Carrier torque does not respond to friction at equal speeds. How can I extract μ?

QUESTION

I polish a 150 mm silicon carbide wafer on a small platen. The carrier and platen turn in the same sense, and their axes are D = 140 mm apart, with a standard uncertainty of 0.5 mm. The load is N = 500 N, with a standard uncertainty of 5 N.

At equal speeds, the carrier motor torque stays put even when the friction changes. I therefore kept the platen speed fixed and varied the carrier speed. The values below are made for this exercise and rounded as data are:

ωc/ωp = 0.6: carrier motor torque 0.21 N m
ωc/ωp = 0.8: carrier motor torque 0.52 N m
ωc/ωp = 1.0: carrier motor torque 0.86 N m
ωc/ωp = 1.2: carrier motor torque 1.18 N m
ωc/ωp = 1.4: carrier motor torque 1.49 N m

Each carrier reading has a standard uncertainty of 0.01 N m. At equal speeds the platen motor reads 25.4 N m, with a standard uncertainty of 0.1 N m. Both drives have bearing drag that I don't know. Can I get the friction coefficient and the two drags from this, and how well?

ANSWER

Yes. The slope of carrier torque against speed ratio gives μ, and its value at equal speeds gives the carrier drag. The platen reading then gives the platen drag.

**Premises**

The wafer turns rigidly with the carrier and carries the whole load at uniform pressure p = N/(πR²). Friction is Coulomb friction with one μ, independent of speed. The carrier drag Bc is the same at all five speeds. Motor torques are steady and count as positive in the direction of rotation. The wafer radius R is taken as free of error.

**Why the carrier is blind at synchrony**

Put the origin at the wafer centre and the platen axis at (−D, 0). Let both rotations be counterclockwise, and define the speed mismatch

ε = ωc/ωp − 1.

A wafer point at (x, y) moves with velocity ωc(−y, x). The pad beneath it moves with ωp(−y, x + D). The wafer's velocity relative to the pad is therefore

v = ωp(−εy, εx − D).

Friction on the wafer points along −v. At ε = 0 it has the same direction and strength everywhere, so its torque about the carrier axis is μp∫x dA = 0. This holds for every μ.

**What a speed mismatch adds**

With polar coordinates r, θ and u = εr/D, the friction torque on the wafer about its own axis is

Tc = μp ∫ r (cos θ − u)/S dA, where S = √(1 − 2u cos θ + u²).

The fraction is −∂S/∂u, so the angular average of S is all we need. Write

S = √(1 − u e^{iθ}) · √(1 − u e^{−iθ}).

Each root has the expansion 1 − z/2 − z²/8 − …. Averaging over θ keeps the products of equal powers, which gives, for |u| < 1,

⟨S⟩ = 1 + u²/4 + u⁴/64 + …

Differentiate with respect to u and integrate over the disc:

Tc = −2πμp ∫₀ᴿ r² (u/2 + u³/16 + …) dr
   = −(μNR²ε/4D) · [1 + ε²R²/(12D²) + …].

To first order in the mismatch,

Tc = μNR²(1 − ωc/ωp)/(4D).

A slower carrier is driven forward by the pad, and a faster one is held back. In steady rotation the motor torque is Mc = Bc − Tc, hence

Mc = Bc + Kε, with K = μNR²/(4D).

**The platen at synchrony**

The friction on the pad is the reverse of that on the wafer. Its lever arm about the platen axis is D + x, and the x part integrates to zero. The platen motor must therefore supply

Mp = Bp + μND.

A rise of 0.01 in μ raises this torque by 0.70 N m, while the carrier torque at the same speeds does not change.

**Fitting your readings**

Your five values of ε sum to zero, so the least-squares line has

K = Σ εM / Σ ε² = 1.61 N m
Bc = mean of M = 0.852 N m.

The residual scatter, with three degrees of freedom, is 0.0089 N m. This is below your stated reading uncertainty, so the straight line is compatible with the data.

The three unknowns follow:

μ = 4DK/(NR²) = 0.321
Bc = 0.852 N m
Bp = Mp − μND = Mp − 4D²K/R² = 2.96 N m

The load N cancels from Bp, so an error in the load gauge does not reach the platen drag.

How does friction show up in the carrier torque once the speeds differ? The plot shows the straight-line Mc against the speed ratio for three values of μ, with your readings, at a fixed load of 500 N, axis distance of 140 mm, wafer diameter of 150 mm and the fitted Bc. All three lines cross at equal speeds, where the torque says nothing about μ, and fan out on both sides, where your readings follow the line for the fitted μ.

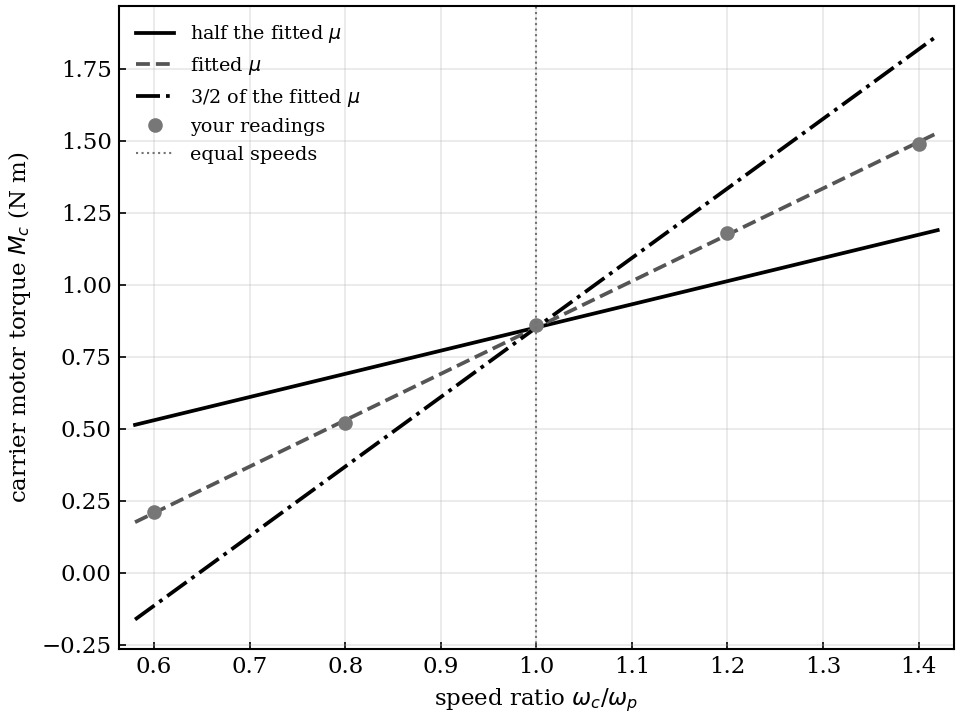

**How the errors carry through**

Take the errors of the readings, N and D as independent and small, and write σ for the uncertainty of one carrier reading. Since K is a weighted sum of readings with weights ε/Σε², and Bc is their mean,

σK = σ/√(Σε²) = 0.016 N m
σBc = σ/√5 = 0.0045 N m.

The formula for μ is a product of powers, so relative variances add:

(σμ/μ)² = (σK/K)² + (σN/N)² + (σD/D)².

The three relative errors are 0.98 %, 1.0 % and 0.36 %. Together they give σμ = 0.0046.

For the platen drag, let F = 4D²K/R² = 22.4 N m be the friction part of the platen torque. D enters F squared, which doubles its relative error:

σBp² = σMp² + F²[(σK/K)² + 4(σD/D)²].

This gives σBp = 0.29 N m. The slope error reaches Bp multiplied by 4D²/R² = 13.9.

The errors of μ and Bp are linked, because both use K and D:

cov(μ, Bp) = −μF[(σK/K)² + 2(σD/D)²].

The correlation coefficient is −0.65. If μ is too high, Bp tends to come out too low, so use this covariance when you combine the two.

**Does the straight line bias μ?**

The cubic term in Tc raises the fitted slope by the fraction

b = R² Σε⁴ / (12D² Σε²) = 0.33 %.

That is smaller than the statistical error of the slope, so I left it uncorrected. The cubic contributions cancel in the mean, so Bc is unaffected.

As a check, I integrated the friction over the disc without expanding it, using the fitted μ and Bc. At the highest carrier speed this predicts 1.498 N m, which agrees with your reading within its uncertainty.

**Why not use one reading near synchrony?**

Even if Bc were known perfectly, a single carrier reading would give

σμ = 4Dσ/(NR²|1 − ωc/ωp|)

from the torque error alone. At a speed ratio of 0.98 this is 0.10, larger than the full uncertainty from your sweep. It grows without bound as the speeds approach each other.

Repeating the measurement at exactly equal speeds improves Bc, but Σε² stays zero and μ remains undetermined. For a sharper μ from the carrier, spread the speed ratios on both sides of 1 and include the cubic term once b matters. To follow changes in μ at synchrony, read the platen torque.

**Result:** μ = 0.321 ± 0.005, Bc = 0.852 ± 0.004 N m, and Bp = 3.0 ± 0.3 N m, each with one standard uncertainty.